\section*{Reading a Dirac cone backwards}

\textbf{Problem.} A model two-dimensional channel of graphene type has a triangular lattice with given constant $a=2.46$ Å. The table lists its three lowest levels that are odd under reflection in the sheet plane, at the zone corner $K$ and at a point displaced by $q=0.1$ Å$^{-1}$ along $\mathbf K_0$, defined below. The values are made for this exercise and rounded to two decimals. Energies share one reference. Each carries an independent standard error $\sigma=0.01$ eV; $a$ and $q$ are taken as error-free. Find the model's parameters.

\begin{center}
\begin{tabular}{lccc}
 & $E_1$ (eV) & $E_2$ (eV) & $E_3$ (eV)\\
$K$ & 0.75 & 1.27 & 5.49\\
$K+q$ & 0.39 & 1.52 & 5.69
\end{tabular}
\end{center}

\textbf{Model.} Let the potential be even under reflection in the plane, and keep one odd out-of-plane function $\zeta(z)$. Multiply it by three plane waves with wavevectors $\mathbf K_j+\mathbf q$, where $|\mathbf K_j|=K=4\pi/(3a)$ and $\mathbf K_j$ points at angle $2\pi j/3$, $j=0,1,2$. With the origin on a threefold axis, the three cyclic couplings are equal: $H_{j,j+1}=|V|e^{i\phi}$, indices modulo 3. The diagonal elements are
\begin{equation}
H_{jj}=e_K+\frac{\hbar^2q^2}{2m}+2\hbar vq\cos\!\left(\theta-\frac{2\pi j}{3}\right),\qquad v=\frac{\hbar K}{2m}=\frac{2\pi\hbar}{3ma},
\end{equation}
where $\theta$ is the angle of $\mathbf q$ from $\mathbf K_0$ and $e_K$ includes the out-of-plane energy. The unknowns are $e_K$, $|V|$, $\phi$ and $m$.

At $q=0$ the eigenvectors are $e^{2\pi i nj/3}/\sqrt3$, with
\begin{equation}
E^{(n)}=e_K+2|V|\cos\!\left(\phi+\frac{2\pi n}{3}\right),\qquad n=0,\pm1 .
\end{equation}
For $\phi=0$ and $|V|>0$, the states $n=\pm1$ form a doublet at $e_K-|V|$. Within it, the term linear in $q$ is
\begin{equation}
\hbar vq\begin{pmatrix}0&e^{i\theta}\\e^{-i\theta}&0\end{pmatrix},
\end{equation}
so the levels split as $\pm\hbar vq$ to first order: a Dirac cone whose slope does not contain $V$.

\textbf{Step 1: levels at $K$.} These energies are unchanged by $\phi\to-\phi$ and $\phi\to\phi+2\pi/3$, so choose $0\le\phi\le\pi/3$. Then $n=0$ is highest and $n=1$ lowest. The mean level is $e_K$, and
\begin{equation}
|V|\cos\phi=\frac{2E_3-E_1-E_2}{6},\qquad |V|\sin\phi=\frac{E_2-E_1}{2\sqrt3}.
\end{equation}
The second relation is the gap $2\sqrt3\,|V|\sin\phi$.

\textbf{Step 2: mass.} Let $S$ be the sum of squared deviations of the three levels from their mean. Since $S$ is the trace of the squared traceless part of $H$,
\begin{equation}
S_q=6\left[|V|^2+(\hbar vq)^2\right],\qquad m=\frac{\hbar^2Kq}{2}\sqrt{\frac{6}{S_q-S_0}} .
\end{equation}

\textbf{Errors.} To first order, independent errors add in quadrature. The two combinations in Step 1 are uncorrelated, each with variance $\sigma^2/6$. Hence
\begin{equation}
\sigma_{e_K}=\frac{\sigma}{\sqrt3},\qquad \sigma_{|V|}=\frac{\sigma}{\sqrt6},\qquad \sigma_\phi=\frac{\sigma}{\sqrt6\,|V|}.
\end{equation}
Because $\partial S/\partial E_i=2(E_i-\bar E)$, the variance of $S$ is $4\sigma^2S$, and
\begin{equation}
\frac{\sigma_m}{m}=\frac{\sigma_v}{v}=\sigma\,\frac{\sqrt{S_q+S_0}}{S_q-S_0}.
\end{equation}
The difference in the denominator amplifies the error when $q$ is small.

\textbf{Answer.}
\begin{itemize}
\item $e_K=2.503\pm0.006$ eV
\item $|V|=1.501\pm0.004$ eV
\item $\phi=0.100\pm0.003$ rad, its sign undetermined
\item $m=1.10\pm0.03$ free-electron masses
\item $v=892\pm23$ km/s
\end{itemize}
Diagonalising $H$ with these parameters at the displaced point returns each tabulated level to within $\sigma$.

What does the fitted phase do to the Dirac cone? The two lower levels are plotted against the displacement from $K$ along $\mathbf K_0$, for $\phi=0.100$ rad and for $\phi=0$, with $e_K$, $|V|$ and $m$ held at their fitted values. At $\phi=0$ the two branches cross at $K$, whereas the fitted phase separates the levels there by 0.52 eV.

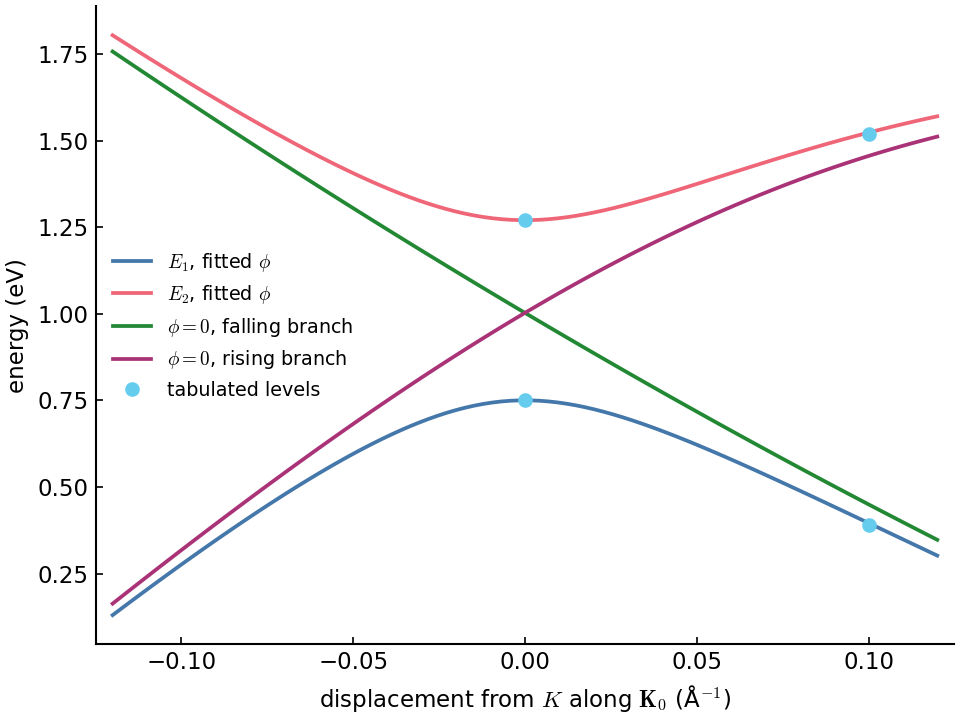

